Dear colleague,

The first calculation below of the best bias point for your Ge/SiGe hole sensor is wrong: it parks the dot at half the peak conductance. The right point lies at two thirds, and a pair of small gate steps tells the two apart.

The model

Take one non-degenerate hole level, with all other states out of thermal reach, between two reservoirs at temperature T. Let e > 0 be the elementary charge, k Boltzmann's constant, and E the energy needed to add the hole, measured from the reservoirs' equilibrium hole chemical potential. A more positive gate voltage V raises it: E = αe(V − V₀), with lever arm α and peak position V₀. I assume sequential tunnelling at the same rate Γ through each barrier, ħΓ ≪ kT, and linear response to the source-drain bias.

Write f(E) = 1/[1 + exp(E/kT)]. With a bias U on the source, the reservoir occupations at the level are f(E − eU) and f(E). The steady occupation of the dot is their mean, so the current is eΓ[f(E − eU) − f(E)]/2. As U → 0 the conductance becomes −(e²Γ/2) df/dE, that is,

G = Gmax/cosh²(E/2kT) = Gmax(1 − t²),   (1)

where t = tanh(E/2kT) and Gmax = e²Γ/(8kT).

In spin readout, a spin-dependent charge movement nearby shifts the sensor level by δ. Let the working point E lie midway between the two level positions. The peak is even in E, so I take the flank E > 0. The signal is

S = G(E − δ/2) − G(E + δ/2) ≈ χδ for δ ≪ kT,   (2)

and the task is to maximise the charge response χ = |dG/dE|.

At T = 200 mK, kT = 17.2 μeV. For a model of your dot I assume Γ = 1 ns⁻¹, α = 0.1 and δ = 2 μeV; the voltages and conductances below belong to this model. Then ħΓ/kT = 0.038, δ/kT = 0.12 and Gmax = 1.16 μS.

The wrong attempt

Step 1. Since dt/dE = (1 − t²)/(2kT), differentiating (1) gives

χ = (Gmax/kT) t(1 − t²).   (3)

Step 2. The Fermi function is steepest at half its height, so the thermally broadened peak is too: set G = Gmax/2.

Step 3. Then t = 1/√2 and E = 2kT artanh(1/√2) = 1.76 kT.

Step 4. By (3), the greatest response is Gmax/(2√2 kT) = 0.354 Gmax/kT. This answer is wrong.

The symptom

Where the slope is steepest, the curvature must vanish. Differentiating (1) twice gives

d²G/dE² = Gmax(1 − t²)(3t² − 1)/[2(kT)²].   (4)

At t = 1/√2 this equals Gmax/[8(kT)²], which is positive: the flank still steepens towards the peak.

To see this, step the gate by ±20 μV, which moves the level by ±δ. The rise of G on stepping towards the peak exceeds the fall on stepping away by δ² d²G/dE², to leading order in δ. At half maximum, (1) gives a rise of 48.6 nS and a fall of 46.6 nS. The larger change points towards the better working point.

The faulty line

Step 2 is the fault. The Fermi function is steepest where its second derivative vanishes, at f = 1/2. But G is proportional to df/dE, so its steepest points require the third derivative of f to vanish, which is a different condition. Steps 3 and 4 correctly evaluate the position and slope of the wrong point.

The mended derivation

Maximise (3) itself. The factor t(1 − t²) vanishes at t = 0 and as t → 1. Its derivative, 1 − 3t², changes sign once in between, from positive to negative, at t = 1/√3. This is therefore the greatest response on the flank, and (4) vanishes there as required. Including the mirror flank,

|E| = 2kT artanh(1/√3) = 1.32 kT,

G = 2Gmax/3,

χ = 2Gmax/(3√3 kT) = 0.385 Gmax/kT.

The same gate steps now give a rise of 51.8 nS and a fall of 51.8 nS.

The size of the error

At 200 mK the optimum lies 22.7 μeV from the peak centre, or 227 μV on the gate. The half-maximum rule puts you at 30.4 μeV, or 304 μV, which is 77 μV too far out.

The response there is 3√3/(4√2) = 0.919 of the best value, a loss of 8.1% at any temperature within the model. The signal χδ drops from 51.9 nS to 47.7 nS; both values agree with the full difference in (2) to better than one part in a thousand.

The response has a broad maximum at E = 1.32 kT, where the conductance is two thirds of its peak; at the half-maximum point, E = 1.76 kT, it has fallen only from 0.385 to 0.354 Gmax/kT. The figure shows G/Gmax from (1) and χkT/Gmax from (3) against E/kT, with both working points marked. In these units the curves are the same for any T, Γ and α within the model.

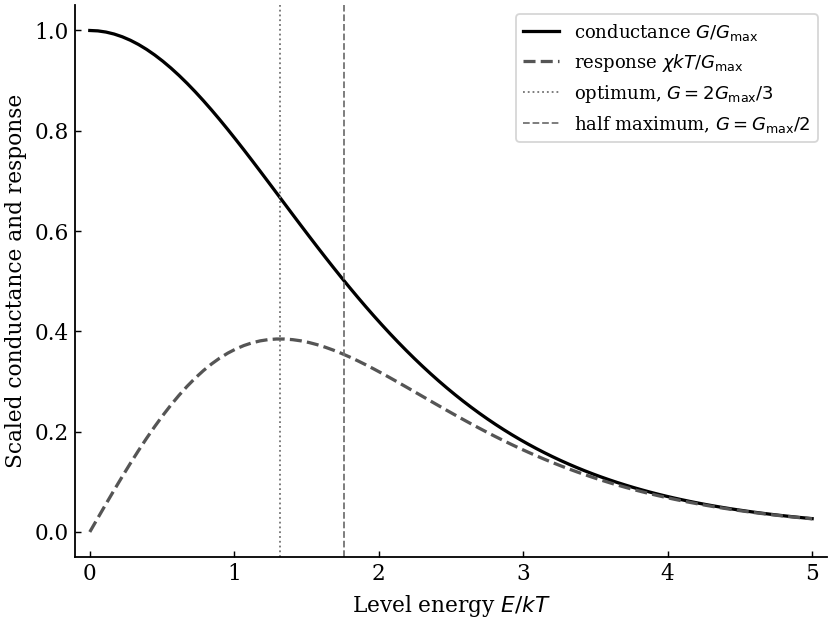

Suppose the conductance noise is white and independent of the working point. Its standard deviation after averaging for a time τ then scales as 1/√τ, so the time needed for a given signal-to-noise ratio scales as 1/χ². The slip multiplies your readout time by 32/27, an increase of 18.5%.

To set the optimum you need neither T nor α: measure the peak height, then move the gate until the mean conductance of the two charge states is two thirds of it, which places E at the optimum to leading order in δ/kT.

With best wishes